\section*{Pokrovsky--Talapov transition and stability of the floating phase}

\subsection*{Model and conventions}

I consider a uniaxial overlayer whose commensurate state has $p\ge 2$ equivalent registries. Extra atoms are taken up by domain walls, each advancing the registry by one step. The walls run along $y$, have positions $x_j(y)$ and mean density $\rho$, and do not cross. With $T$ standing for $k_BT$, their weight is $e^{-\mathcal E/T}$, where
\begin{equation}\label{model}
\mathcal E=\sum_j\int dy\left[\frac{\gamma}{2}\left(\frac{dx_j}{dy}\right)^2-\delta\right],\qquad \delta=\mu-\mu_c .
\end{equation}
Here $\gamma$ is the wall stiffness and $\mu$ is the atomic chemical potential times the number of extra atoms per unit wall length. I normalise the Gaussian path integral of a free wall to one, so $-\delta$ is the free energy per length of an isolated wall. The free energy per area $f$ is measured from the commensurate state, and $f\propto-\delta^{2-\alpha}$ defines $\alpha$.

The order parameter is $\Psi=e^{2\pi i n/p}$, where $n$ counts the walls to the left of a point. In the floating phase the envelope of its correlation decays as $r^{-\eta}$. A dislocation is a point where $p$ walls end, the smallest number that restores the registry. If its scaling dimension is $\Delta_d$, then under a change of scale by $e^s$ its fugacity $z$ obeys, to first order,
\begin{equation}\label{flow}
\frac{dz}{ds}=(2-\Delta_d)\,z .
\end{equation}
In both routes I work at $z=0$ and then test stability.

\subsection*{Route I: the fermion spectrum}

I put $N$ walls on a cylinder of circumference $L$ with its axis along $y$. The partition function propagates with $e^{-yH/T}$, where
\begin{equation}
H=-t\sum_j\frac{\partial^2}{\partial x_j^2}-\delta N,\qquad t=\frac{T^2}{2\gamma}.
\end{equation}
Non-crossing makes the eigenfunctions vanish when two coordinates coincide. Extended antisymmetrically, they are those of free fermions. Carrying one wall round the cylinder permutes the labels cyclically, with sign $(-1)^{N-1}$. For either parity of $N$ the lowest state therefore fills $k_j=(2\pi/L)[j-(N-1)/2]$, $j=0,\dots,N-1$, and
\begin{equation}\label{EN}
E_N=t\sum_jk_j^2-\delta N=\frac{\pi^2t\,N(N^2-1)}{3L^2}-\delta N .
\end{equation}
A long cylinder has $f=E_N/L$. Taking $L\to\infty$ at fixed $\rho=N/L$, I get
\begin{equation}\label{free}
f=-\delta\rho+c\rho^3,\qquad c=\frac{\pi^2T^2}{6\gamma}.
\end{equation}
For $\delta<0$ the minimum is $\rho=0$, $f=0$. For $\delta>0$ it lies at $3c\rho^2=\delta$:
\begin{equation}\label{PT}
\rho=\frac{\sqrt{2\gamma\delta}}{\pi T},\qquad f=-\frac{2\sqrt{2\gamma}}{3\pi T}\,\delta^{3/2}.
\end{equation}
Thus $\alpha=1/2$ on the incommensurate side. The compressibility $d\rho/d\mu$ diverges there as $\delta^{-1/2}$ and is zero on the commensurate side.

Near the Fermi points $k_F=\pm\pi\rho$ the spectrum is linear, so the long-distance theory is conformally invariant in the coordinates $(x,vy)$, with $v=2\pi t\rho/T$. Cardy's finite-size relation then says that an operator of dimension $\Delta$ creates a state with excitation energy
\begin{equation}\label{cardy}
E_{\rm ex}=\frac{2\pi vT}{L}\,\Delta=\frac{4\pi^2t\rho}{L}\,\Delta .
\end{equation}

I first place $\Psi$ and $\Psi^*$ far apart along the axis. A wall crossing the line between them gains a phase $e^{\pm i\lambda}$, with $\lambda=2\pi/p$ and the sign set by its direction. This twists the boundary condition. Since $\lambda\le\pi$, the lowest twisted state has every $k_j$ shifted by $\lambda/L$. Because $\sum_jk_j=0$, it costs $t\rho\lambda^2/L$, and \eqref{cardy} gives
\begin{equation}
\Delta_\Psi=\frac{\lambda^2}{4\pi^2}=\frac1{p^2},\qquad \eta=2\Delta_\Psi=\frac{2}{p^2}.
\end{equation}

Between a dislocation and its opposite the cylinder carries $N\pm p$ walls. I centre the distribution on $N$ by choosing $\delta$ so that $E_{N+p}=E_{N-p}$. Then \eqref{EN} gives
\begin{equation}
E_{\rm ex}=\frac{E_{N+p}+E_{N-p}}{2}-E_N=\frac{\pi^2t\rho\,p^2}{L},\qquad \Delta_d=\frac{p^2}{4}.
\end{equation}
By \eqref{flow}, dislocations die out at large scales if $p^2>8$ and grow if $p^2<8$.

\subsection*{Route II: random walks and elasticity}

With $\tau=Ty/\gamma$, the stiffness term of \eqref{model} gives the parameter-free weight $\exp[-\frac12\sum_j\int(dx_j/d\tau)^2d\tau]$, and $\tau$ is a squared length. The entropy lost to non-crossing, per unit $x$ and unit $\tau$, is then an inverse cubed length. As $1/\rho$ is the single length available, this loss is proportional to $\rho^3$. Hence $f=-\delta\rho+c\rho^3$ with $c\propto T^2/\gamma$.

To fix the coefficient I compute one quantity in two ways. It is the free energy $F$ of $N$ walls pinned in a narrow bundle at $y=0$ and again at $y=\ell$, without the constant $-\delta N\ell$.

Microscopically, the walls form one Brownian path in the cone $x_1<\dots<x_N$, with absorbing faces. The polynomial $h=\prod_{i<j}(x_j-x_i)$ has degree $m=N(N-1)/2$, is positive inside and vanishes on the faces. It is harmonic, because its Laplacian is an antisymmetric polynomial of degree below $m$. Consequently
\begin{equation}
Z=h(x)\,y^{-N/2-m}\exp\left(-\frac{\gamma\sum_jx_j^2}{2Ty}\right)
\end{equation}
solves $\partial_yZ=(T/2\gamma)\nabla^2Z$. Being positive, it belongs to the lowest angular mode of the cone, which dominates at large $y$. Since $N/2+m=N^2/2$, fixed end points give
\begin{equation}\label{count}
F=\tfrac12TN^2\ln\ell+O(1).
\end{equation}

Macroscopically, for large $N$, I use a local density $\rho(x,y)$ and slope $\sigma(x,y)$. A shear preserves non-crossing and adds $\gamma\sigma^2/2$ per unit wall length, so
\begin{equation}\label{func}
F=\int dx\,dy\left[\tfrac12\gamma\rho\sigma^2+c\rho^3\right],\qquad \partial_y\rho+\partial_x(\rho\sigma)=0 .
\end{equation}
The functional is convex in $\rho$ and $\rho\sigma$, and its minimum obeys
\begin{equation}
\gamma(\partial_y\sigma+\sigma\partial_x\sigma)=\partial_x(3c\rho^2).
\end{equation}
I try $\rho=(2N/\pi R^2)\sqrt{R^2-x^2}$ and $\sigma=xR'/R$, with half-width $R(y)$. This conserves walls and reduces the equation to $\gamma R^3R''=-24cN^2/\pi^2$. The solution that closes at both ends is
\begin{equation}\label{fan}
R^2=\frac{A\,y(\ell-y)}{\ell},\qquad A^2=\frac{96\,cN^2}{\pi^2\gamma}.
\end{equation}
Integrating \eqref{func} over $x$ leaves
\begin{equation}
\frac{dF}{dy}=\frac{\gamma NR'^2}{8}+\frac{3cN^3}{\pi^2R^2}=\frac{\gamma NA}{16}\left(\frac1y+\frac1{\ell-y}-\frac2\ell\right).
\end{equation}
With a fixed cutoff at each end, $F=(\gamma NA/8)\ln\ell+O(1)$. Comparison with \eqref{count} gives $A=4NT/\gamma$, and \eqref{fan} then gives $c=\pi^2T^2/6\gamma$. I have recovered \eqref{free}, and minimising it again yields \eqref{PT} and $\alpha=1/2$.

Next I displace the walls of a uniform array by $u(x,y)$. The density changes by $-\rho\,\partial_xu$ and the slope is $\partial_yu$, so to second order
\begin{equation}
F_{\rm el}=\frac12\int dx\,dy\left[K_x(\partial_xu)^2+K_y(\partial_yu)^2\right],\qquad K_x=\rho^2f''(\rho),\quad K_y=\gamma\rho .
\end{equation}
An area-preserving rescaling of the axes makes this isotropic, with stiffness
\begin{equation}
K=\sqrt{K_xK_y}=\rho^2\sqrt{6c\gamma}=\pi T\rho^2 .
\end{equation}
For distances large compared with a cutoff $r_0$, equipartition gives
\begin{equation}
\langle[u(\mathbf r)-u(0)]^2\rangle=\frac{2T}{K}\int\frac{d^2q}{(2\pi)^2}\,\frac{1-\cos\mathbf q\cdot\mathbf r}{q^2}\simeq\frac{T}{\pi K}\ln\frac{r}{r_0}.
\end{equation}
Since $\Psi=e^{2\pi i\rho(x-u)/p}$, the Gaussian average yields
\begin{equation}\label{eta}
\eta=\frac12\left(\frac{2\pi\rho}{p}\right)^2\frac{T}{\pi K}=\frac{2\pi T\rho^2}{p^2K}=\frac{2}{p^2}.
\end{equation}

Round a dislocation $u$ changes by $b=p/\rho$, so $|\nabla u|=b/2\pi r$. The elastic energy in a sample of size $L$ is $(Kb^2/4\pi)\ln(L/r_0)$. Its Boltzmann factor is $(L/r_0)^{-\Delta_d}$, with
\begin{equation}\label{dim}
\Delta_d=\frac{Kp^2}{4\pi T\rho^2}=\frac{p^2}{4}.
\end{equation}
The positional entropy is $2\ln(L/r_0)$, so a free dislocation costs $T(\Delta_d-2)\ln(L/r_0)$. This cost grows with $L$ if $p^2>8$. Equations \eqref{eta} and \eqref{dim} also give $\eta\Delta_d=1/2$ for any $K$, so stability means $\eta<1/4$.

\subsection*{Walls of finite width}

I now require neighbouring walls to stay a distance $w$ apart. The shift $x_j\to x_j-jw$ maps them onto point walls of density $\rho/(1-w\rho)$ in a fraction $1-w\rho$ of the area. Hence $f=-\delta\rho+c\rho^3/(1-w\rho)^2$ and $f''=6c\rho/(1-w\rho)^4$, while $K_y$ is unchanged. The expressions in terms of $K$ in \eqref{eta} and \eqref{dim} become
\begin{equation}\label{width}
\eta=\frac{2}{p^2}(1-w\rho)^2,\qquad \Delta_d=\frac{p^2}{4(1-w\rho)^2}.
\end{equation}
As $\mu\to\mu_c$ the density vanishes, the square-root law is recovered, and $\eta\to2/p^2$, $\Delta_d\to p^2/4$ for any $w$. For the floating solid to touch the commensurate phase I therefore need
\begin{equation}
p^2>8,\qquad\text{that is,}\quad p\ge3 .
\end{equation}

\subsection*{The $(2\times1)$ overlayer}

I take a model $(2\times1)$ adsorbate layer on a semiconductor surface, so $p=2$. Near $\mu_c$ I find $\eta\to1/2$ and $\Delta_d\to1$: dislocations unbind and a fluid intervenes. For $z\to0$, \eqref{width} places the onset of the floating solid at $\Delta_d=2$, where
\begin{equation}
w\rho_m=1-\frac1{\sqrt2},\qquad \delta_m=\frac{c\rho_m^2(3-w\rho_m)}{(1-w\rho_m)^3}.
\end{equation}
The second relation is $f'(\rho_m)=0$. At 600~K, with an assumed stiffness of 100~meV/nm and an assumed width of 2~nm, the model has $c=$ 44.0~meV\,nm. Its fluid extends up to $\delta_m=$ 7.22~meV/nm, where the wall spacing is 6.83~nm.

The plot below shows $\Delta_d$ from \eqref{width} against $\delta$, with $\rho$ fixed by $f'(\rho)=0$, at 600~K, $\gamma=$ 100~meV/nm and $w=$ 2~nm. For $p=2$ it rises from 1 and crosses the threshold $\Delta_d=2$ at $\delta_m$, whereas point walls stay at $\Delta_d=1$ and are unstable to dislocations at every $\delta>0$. For $p=3$ it starts at $9/4$, already above the threshold, so the floating solid reaches the commensurate phase.

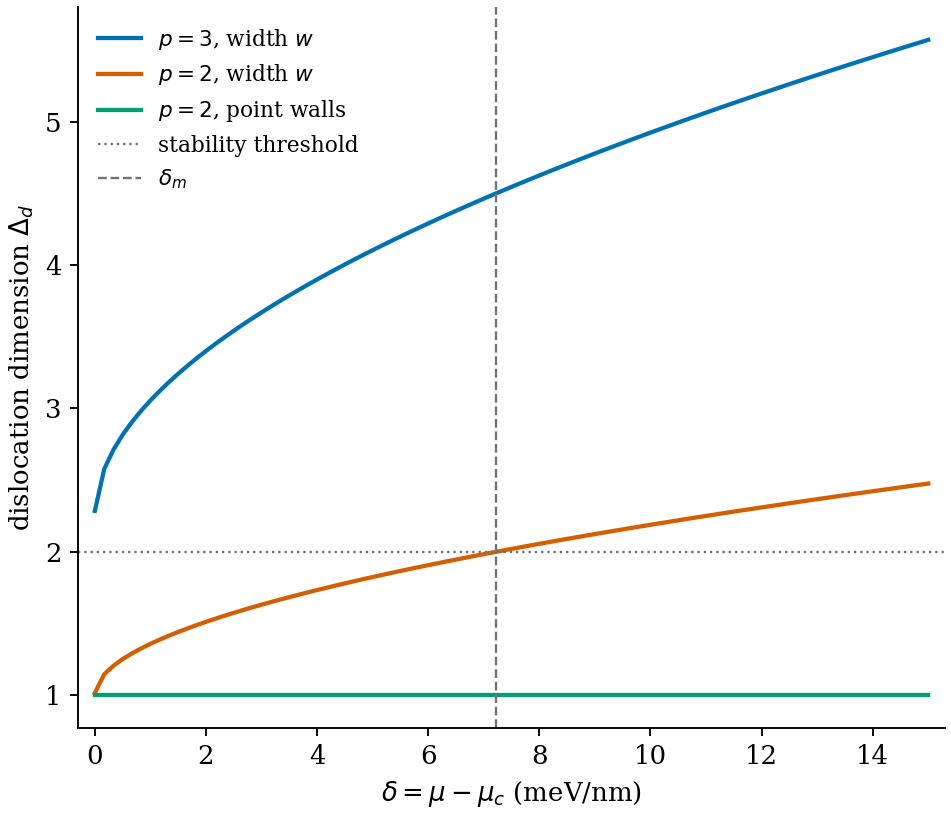

For point walls I can follow the instability beyond first order. A dislocation creates or removes two fermions $a_k$, with an amplitude odd in $k$. Keeping its linear term $gk$, with $g\propto z$, I have
\begin{equation}
H=\sum_k(tk^2-\delta)\,a_k^\dagger a_k+g\sum_{k>0}k\left(a_k^\dagger a_{-k}^\dagger+a_{-k}a_k\right).
\end{equation}
Diagonalising each pair $(k,-k)$ gives excitation energies
\begin{equation}
\epsilon_k=\sqrt{(tk^2-\delta)^2+g^2k^2},
\end{equation}
which have a gap for every $\delta\ne0$. For $\delta>g^2/2t$ the minimum lies at $k^2=\delta/t-g^2/2t^2$, and the correlation length along the walls is
\begin{equation}
\xi=\frac{T}{\epsilon_{\min}},\qquad \epsilon_{\min}=g\sqrt{\frac{\delta}{t}-\frac{g^2}{4t^2}} .
\end{equation}
At small $g$ this gives $\xi\propto1/g$, in agreement with $\xi\propto z^{-1/(2-\Delta_d)}$ from \eqref{flow} at $\Delta_d=1$. With the same temperature and stiffness and $\delta=$ 1~meV/nm, point walls without dislocations are 11.5~nm apart. An assumed $g=$ 1~meV replaces their algebraic order by $\xi=$ 191~nm.

\subsection*{What each route assumes}

Both routes start from \eqref{model} at $T>0$: one kind of wall, a quadratic slope energy, no overhangs and no interaction beyond exclusion. The positions $x_j$ are continuous, and \eqref{model} contains no periodic or random potential. Both take the thermodynamic limit, derive \eqref{PT} at $z=0$, and test stability against dilute dislocations.

Route I uses point walls, which make the fermions free. It obtains $c$ from the spectrum without coarse-graining. For $\eta$ and $\Delta_d$ it assumes that the linearised Fermi sea governs lengths large compared with $1/\rho$, so that \eqref{cardy} applies.

Route II assumes an extensive free energy, and that the minimum of the local functional \eqref{func} gives the free energy of a bundle at large $N$. It further assumes harmonic elasticity at long distances and a dislocation core energy independent of $L$. The threshold $\eta=1/4$ follows from these last two premises. Turning it into $p^2>8$ takes the value of $c$, which the count \eqref{count} supplies.